# Appendix: Coupled currents and the crossover from ion-limited to tunnelling-limited oxide growth

## A.1 Premises and conventions

A planar oxide film of thickness $x$ lies between a metal and an oxidising gas at uniform temperature $T$. Cations of charge $ze$, with $e>0$ the elementary charge, and electrons both cross the film from the metal to the outer surface. Their particle fluxes $J_i$ and $J_e$ are counted positive in that direction. The voltage $V$ is the electrostatic potential of the metal minus that of the outer surface, so $V>0$ drives cations outward and holds electrons back. Boltzmann's constant is $k$.

**P1. Uniform field.** The film has permittivity $\varepsilon\varepsilon_0$ and no net space charge. The field is therefore $V/x$, and the outer surface carries a charge $-\sigma$ per unit area, with $\sigma=\varepsilon\varepsilon_0V/x$.

**P2. Electronic driving force.** At $V=0$ the gas holds the electron chemical potential of the adsorbed oxygen at an energy $eV_M>0$ below the Fermi level of the metal. The Mott potential $V_M$ is independent of $x$. At voltage $V$ an electron that crosses the film loses the electrochemical potential $e(V_M-V)$.

**P3. Tunnelling.** The outward electron flux is $J_0e^{-x/L}$, where the prefactor $J_0$ and the decay length $L$ are independent of $V$ and $x$. The return flux obeys local detailed balance, so it is $\exp[-e(V_M-V)/kT]$ times the outward flux. The net flux is

$$
J_e=J_0e^{-x/L}\left\{1-\exp\left[-\frac{e(V_M-V)}{kT}\right]\right\}. \tag{A1}
$$

**P4. Field-driven ions.** The flux $J_i(V,x)$ is continuous and strictly increasing in $V$, and it vanishes at $V=0$.

**P5. Growth.** Oxygen is in ample supply, and every cation that crosses adds a volume $\Omega$ of oxide. Thus $dx/dt=\Omega J_i$, with $x=x_0$ at $t=0$.

**P6. Coupled currents.** Charge conservation at the outer surface reads $d\sigma/dt=e(J_e-zJ_i)$. Growth is taken to be quasi-steady, meaning that the charging current $d\sigma/dt$ is dropped in comparison with the ionic current:

$$
zJ_i(V,x)=J_e(V,x). \tag{A2}
$$

Section A.6 bounds the dropped term along the resulting solution.

## A.2 The voltage and the two regimes

At fixed $x$, the difference $J_e-zJ_i$ decreases strictly with $V$, by (A1) and P4. It is positive at $V=0$, where the ion flux vanishes, and negative at $V=V_M$, where the electron flux vanishes. Equation (A2) therefore has a unique root, and this root satisfies $0<V<V_M$. The root is stable, because $\sigma$ rises when $V$ is below it and falls when $V$ is above it.

Let $J(x)$ denote the ion flux at the root, and define

$$
J_M=J_i(V_M,x),\qquad J_c=\frac{J_0}{z}e^{-x/L},\qquad r=\frac{J_M}{J_c},\qquad u=\frac{e(V_M-V)}{kT}.
$$

Here $J_M$ is the ion flux that the full Mott potential would drive, and $J_c$ is the ion flux whose charge the outward electron flux can balance. Equation (A2) becomes

$$
J=J_c\,(1-e^{-u}). \tag{A3}
$$

Rearranging gives $e^{-u}=1-J/J_c$, and taking the logarithm gives

$$
\boxed{\,V=V_M+\frac{kT}{e}\ln\left[1-\frac{zJ_i(V,x)\,e^{x/L}}{J_0}\right]\,} \tag{A4}
$$

This equation is implicit, since the ion flux in it is evaluated at the actual voltage $V$. The argument of the logarithm equals $e^{-u}$ and lies between 0 and 1.

Since $V<V_M$, P4 gives $J<J_M$, and (A3) gives $J<J_c$. At every thickness, therefore,

$$
J<\min(J_M,J_c),\qquad \frac{dx}{dt}<\frac{\Omega J_0}{z}e^{-x/L}. \tag{A5}
$$

The ratio $r$ decides which of the two limits on $J$ is the lower.

**Ion-limited regime, $r<1$.** From (A3) and $J<J_M$ we have $1-e^{-u}<r$, so

$$
0<V_M-V<-\frac{kT}{e}\ln(1-r). \tag{A6}
$$

For $r\ll1$ the right side is $r\,kT/e$ to first order. The voltage then stays near $V_M$, and the outward and return electron fluxes cancel to within the fraction $r$.

**Tunnelling-limited regime, $r>1$.** By P4 there is a unique voltage $V_*$ between 0 and $V_M$ at which $J_i(V_*,x)=J_c$. The inequality $J<J_c$ implies $V<V_*$, and inserting this in (A3) gives

$$
1-\exp\left[-\frac{e(V_M-V_*)}{kT}\right]<\frac{J}{J_c}<1. \tag{A7}
$$

As $V_*$ falls below $V_M$, the flux approaches the cap $J_c$ exponentially in $e(V_M-V_*)/kT$. The ion transport law then fixes the voltage, while tunnelling fixes the growth rate.

The crossover between the regimes is defined by $r=1$, that is,

$$
zJ_i(V_M,x)=J_0e^{-x/L}. \tag{A8}
$$

## A.3 Hopping ions

Locating the crossover requires a definite ion flux, which one further premise supplies.

**P7. Hopping.** Cations jump between planes of sites spaced $2a$ apart, with attempt frequency $\nu$, over a barrier of height $W$ midway between the planes. Every plane holds $n$ mobile ions per unit area, neutralised by a fixed background, and site blocking is ignored. The thickness is treated as continuous. The field lowers the outward barrier and raises the inward barrier by $zeaV/x$. We require $x_0>zeaV_M/W$, so that the outward barrier stays positive for all $V\le V_M$.

The difference of the two Arrhenius fluxes is

$$
J_i=n\nu\,e^{-W/kT}\left(e^{\phi}-e^{-\phi}\right)=2J_h\sinh\phi,\qquad
\phi=\frac{zeaV}{kT\,x},\qquad J_h=n\nu\,e^{-W/kT}. \tag{A9}
$$

This flux satisfies P4. At $V=V_M$ the reduced field $\phi$ takes the value $\phi_M=x_1/x$, where $x_1=zeaV_M/kT$. Setting (A9) equal to $J_c$ gives

$$
V_*=\frac{kT\,x}{zea}\,\operatorname{arsinh}\frac{J_c}{2J_h}. \tag{A10}
$$

Since $J_c$ decays exponentially, $V_*$ and hence $V$ tend to zero as $x\to\infty$. By (A3), $J/J_c$ then tends to $1-\exp(-eV_M/kT)$.

The hopping law also yields a lower bound on $J$. Because $\coth$ decreases for positive argument and $\phi_M-\phi=zau/x$,

$$
\ln\frac{J_M}{J}=\int_\phi^{\phi_M}\coth\phi'\,d\phi'\le\frac{za}{x}\,u\coth\phi .
$$

The right side does not exceed $u$ provided that

$$
\tanh\phi\ge\frac{za}{x}. \tag{A11}
$$

Under this condition $J\ge J_Me^{-u}=J_M(1-J/J_c)$, where the equality uses (A3). Dividing by $JJ_M$ and combining the result with (A5) gives

$$
\max\left(\frac1{J_M},\frac1{J_c}\right)<\frac1J\le\frac1{J_M}+\frac1{J_c}. \tag{A12}
$$

Equivalently, the lower bound on the flux reads $J/J_M\ge1/(1+r)$ or $J/J_c\ge r/(1+r)$. Thus $J$ approaches $J_M$ for $r\ll1$ and $J_c$ for $r\gg1$, and at the crossover it is at least half their common value.

## A.4 The crossover thicknesses

With $\Lambda=\ln(J_0/zJ_h)$, the definition of $r$ and (A9) give

$$
\ln r=\frac{x}{L}+\ln\left(2\sinh\frac{x_1}{x}\right)-\Lambda. \tag{A13}
$$

Using $d\phi_M/dx=-\phi_M/x$, we find

$$
\frac{d\ln r}{dx}=\frac1L-\frac{\phi_M}{x}\coth\phi_M,\qquad
\frac{d^2\ln r}{dx^2}=\frac{\phi_M\,(\sinh2\phi_M-\phi_M)}{x^2\sinh^2\phi_M}>0 .
$$

The function (A13) is therefore strictly convex, and it tends to $+\infty$ both as $x\to0$ and as $x\to\infty$. If its minimum is positive, growth is tunnelling-limited at all thicknesses. If its minimum is negative, (A8) has two roots $x_-<x_+$, and growth is ion-limited in the window between them.

Closed forms follow in the high-field limit $x\ll x_1$. There we replace $2\sinh(x_1/x)$ by $e^{x_1/x}$, from which it differs by the fraction $e^{-2x_1/x}$. Then $\ln r=x/L+x_1/x-\Lambda$, whose minimum is

$$
r_{\min}=\exp\left(2\sqrt{x_1/L}-\Lambda\right)\quad\text{at}\quad x_m=\sqrt{x_1L}. \tag{A14}
$$

The window exists for $\Lambda>2\sqrt{x_1/L}$. The condition $\ln r=0$ is the quadratic $x^2-\Lambda Lx+x_1L=0$, with roots

$$
x_\pm=\frac L2\left[\Lambda\pm\sqrt{\Lambda^2-\frac{4x_1}{L}}\,\right]. \tag{A15}
$$

The upper root $x_+$ marks the crossover from ion-limited to tunnelling-limited growth. The lower root is passed during growth if $x_0<x_-$. Below it, the field $V_M/x$ would drive ions faster than electrons can follow. The bound (A6) thus applies inside the window $x_-<x<x_+$, and it keeps the voltage near $V_M$ where $r\ll1$.

## A.5 Growth laws

By P5, the time needed to reach thickness $x$ is $t=\int_{x_0}^x dx'/(\Omega J)$. Let $t_i$ and $t_c$ be the same integral with $J$ replaced by $J_M$ and by $J_c$, respectively. If (A11) holds throughout the interval, integration of (A12) gives

$$
\max(t_i,t_c)<t\le t_i+t_c. \tag{A16}
$$

For $t_i$ we use the high-field form, whose relative error is below $e^{-2x_1/x}$. The substitution $x'=x/q$ gives $\int_0^x e^{-x_1/x'}dx'=xE_2(x_1/x)$, where $E_2(y)=\int_1^\infty q^{-2}e^{-yq}\,dq$. The integrand of $t_c$ is a simple exponential. Hence

$$
t_i=\frac{xE_2(x_1/x)-x_0E_2(x_1/x_0)}{\Omega J_h},\qquad
t_c=\frac{zL}{\Omega J_0}\left(e^{x/L}-e^{x_0/L}\right). \tag{A17}
$$

When $t_c\ll t_i$, (A16) gives $t\simeq t_i$. For large $y$, integration by parts gives $E_2(y)\simeq e^{-y}/y$. Once the $x_0$ term is small compared with the $x$ term, the thickness follows the inverse logarithmic law

$$
\frac{x_1}{x}\simeq\ln\frac{x^2}{x_1\Omega J_h\,t}. \tag{A18}
$$

When $t_i\ll t_c$, (A16) gives $t\simeq t_c$, and inversion yields the direct logarithmic law

$$
x\simeq L\ln\left(e^{x_0/L}+\frac{\Omega J_0\,t}{zL}\right). \tag{A19}
$$

Because $t>t_c$, the right side of (A19) is also an upper bound on the thickness at every $t>0$. When $t_i\ll t_c$ and the second term in the logarithm dominates, each tenfold increase in time adds $L\ln10$ to the film, independently of the hopping parameters.

## A.6 Size of the charging current

Equations (A3) and (A9) give $2J_h\sinh\phi=J_c(1-e^{-u})$, with $u=eV_M/kT-\phi x/(za)$. Logarithmic differentiation, with the abbreviation $w=1/[za(e^u-1)]>0$, yields

$$
\coth\phi\,\frac{d\phi}{dx}=-\frac1L-w\left(\phi+x\frac{d\phi}{dx}\right),
\qquad\text{so}\qquad
\frac{d\phi}{dx}=-\frac{1/L+w\phi}{\coth\phi+wx}. \tag{A20}
$$

The field and the growth rate therefore decrease monotonically with thickness. The last fraction is a mediant of $(\tanh\phi)/L$ and $\phi/x$, so it lies between them. Since $\tanh\phi<1$ and $\phi<x_1/x$, it is smaller than the larger of $1/L$ and $x_1/x^2$.

By P1, $\sigma=\varepsilon\varepsilon_0kT\phi/(zea)$, and by P5, $d\sigma/dt=\Omega J\,d\sigma/dx$. The ratio of the dropped current to the ionic current thus obeys

$$
\frac{|d\sigma/dt|}{zeJ}<\eta(x)=\frac{\Omega\,\varepsilon\varepsilon_0kT}{z^2e^2a}\max\left(\frac1L,\frac{x_1}{x^2}\right). \tag{A21}
$$

Premise P6 is self-consistent when $\eta\ll1$.

## A.7 Numerical illustration: Al₂O₃ on aluminium

Consider a model Al₂O₃ film on aluminium at $T$ = 300 K with $z$ = 3, growing from $x_0$ = 0.7 nm to 3.0 nm. The film is assumed to have the hexagonal cell and the $c$-axis static permittivity of corundum, with an assumed number $N_{\mathrm{cell}}$ = 12 of cations per cell. The compiled lattice constants $a_h$ = 4.7589 Å and $c_h$ = 12.991 Å (Lallet 2009) give $\Omega=(\sqrt3/2)\,a_h^2c_h/N_{\mathrm{cell}}$ = 0.0212 nm³. The compiled dielectric constant is $\varepsilon$ = 11.614 (Stokey 2021).

The following transport parameters are assumed, so the results are those of the model:

- Mott potential $V_M$ = 1.5 V;
- tunnelling length $L$ = 0.07 nm and prefactor $J_0$ = 10²⁸ cm⁻² s⁻¹;
- barrier $W$ = 1.1 eV and half jump distance $a$ = 0.15 nm;
- areal density $n$ = 10¹⁴ cm⁻² and attempt frequency $\nu$ = 10¹³ s⁻¹.

They give $J_h$ = 3.32 × 10⁸ cm⁻² s⁻¹, $x_1$ = 26.1 nm and $\Lambda$ = 43.8. Since $\Lambda$ exceeds $2\sqrt{x_1/L}$ = 38.6, an ion-limited window exists. By (A15) it extends from $x_-$ = 0.812 nm to $x_+$ = 2.25 nm. At $x_m$ = 1.35 nm, (A14) gives $r_{\min}$ = 0.00593, and (A6) confines the voltage to within 0.154 mV of $V_M$.

The growth rate $dx/dt=\Omega J$, obtained from (A2) with the hopping flux (A9), is plotted against thickness together with its limits $\Omega J_M$ and $\Omega J_c$, for $T$ = 300 K, $V_M$ = 1.5 V and the other parameters above. It follows the lower of the two limits, which is the ionic one between $x_-$ = 0.812 nm and $x_+$ = 2.25 nm and the tunnelling one on either side. At $x_+$, where the limits cross, the rate is 0.755 times their common value.

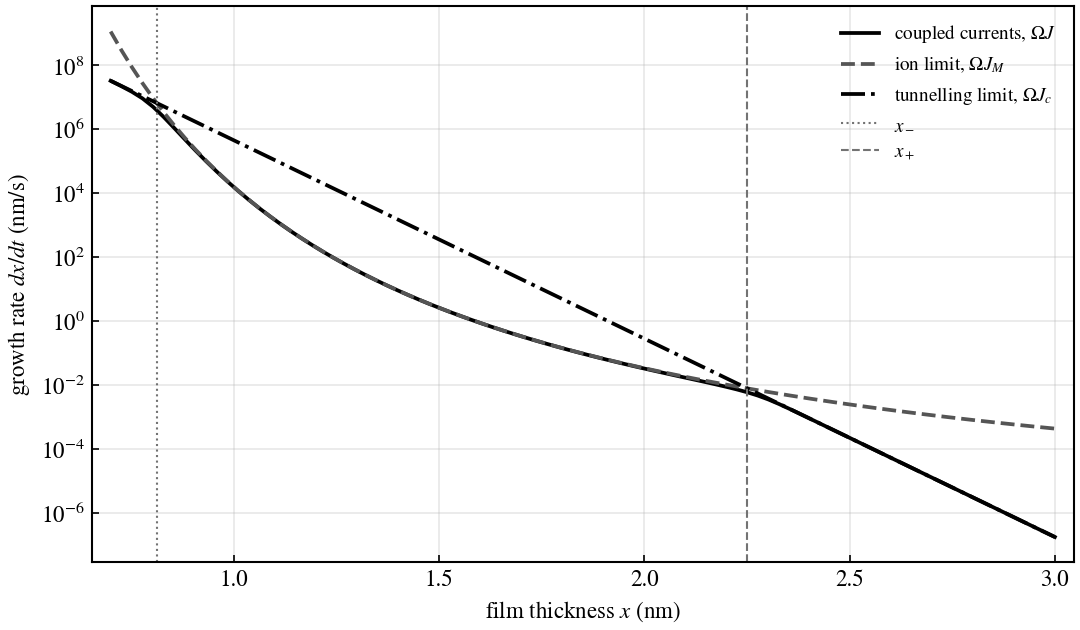

The table lists the numerical solution of (A2) with the full hopping flux (A9); its fifth row is the crossover $x_+$.

| $x$ (nm) | $r$ | $V$ (V) | $J/J_M$ | $J/J_c$ | $dx/dt$ (nm/s) |
|---|---|---|---|---|---|
| 0.7 | 34.7 | 1.3572 | 0.0287 | 0.996 | 3.20 × 10⁷ |
| 1.0 | 0.0348 | 1.4991 | 0.984 | 0.0343 | 1.52 × 10⁴ |
| 1.4 | 0.00607 | 1.4998 | 0.998 | 0.00606 | 8.84 |
| 2.0 | 0.119 | 1.4968 | 0.973 | 0.116 | 0.0320 |
| 2.25 | 1 | 1.4636 | 0.755 | 0.755 | 0.00581 |
| 2.6 | 30.9 | 0.9875 | 0.0323 | 1.00 | 5.24 × 10⁻⁵ |
| 3.0 | 2460 | 0.1779 | 4.07 × 10⁻⁴ | 1 | 1.73 × 10⁻⁷ |

The conditions of the derivation are met over this range. The largest barrier lowering, $zeaV_M/x_0$ = 0.964 eV, is below $W$. The high-field error $e^{-2x_1/x}$ is at most 2.8 × 10⁻⁸. By (A20), $\tanh\phi$ is smallest at the final thickness, where its value 0.775 still exceeds $za/x_0$ = 0.643, so (A11) holds throughout. The charging bound $\eta$ is at most 0.014.

At $x_+$ the voltage has fallen 36.4 mV below $V_M$. With $t_i$ = 21.7 s and $t_c$ = 9.10 s, (A16) places the crossover between 21.7 s and 30.8 s after the start of growth.

At the final thickness the voltage is 0.178 V, in agreement with $V_*$ from (A10). Ions driven by the full Mott potential would reach this thickness in $t_i$ = 671 s, whereas the coupled currents need between 4.054 × 10⁵ s and 4.060 × 10⁵ s. The model film then follows the direct logarithmic law (A19) and gains 0.161 nm per decade of time.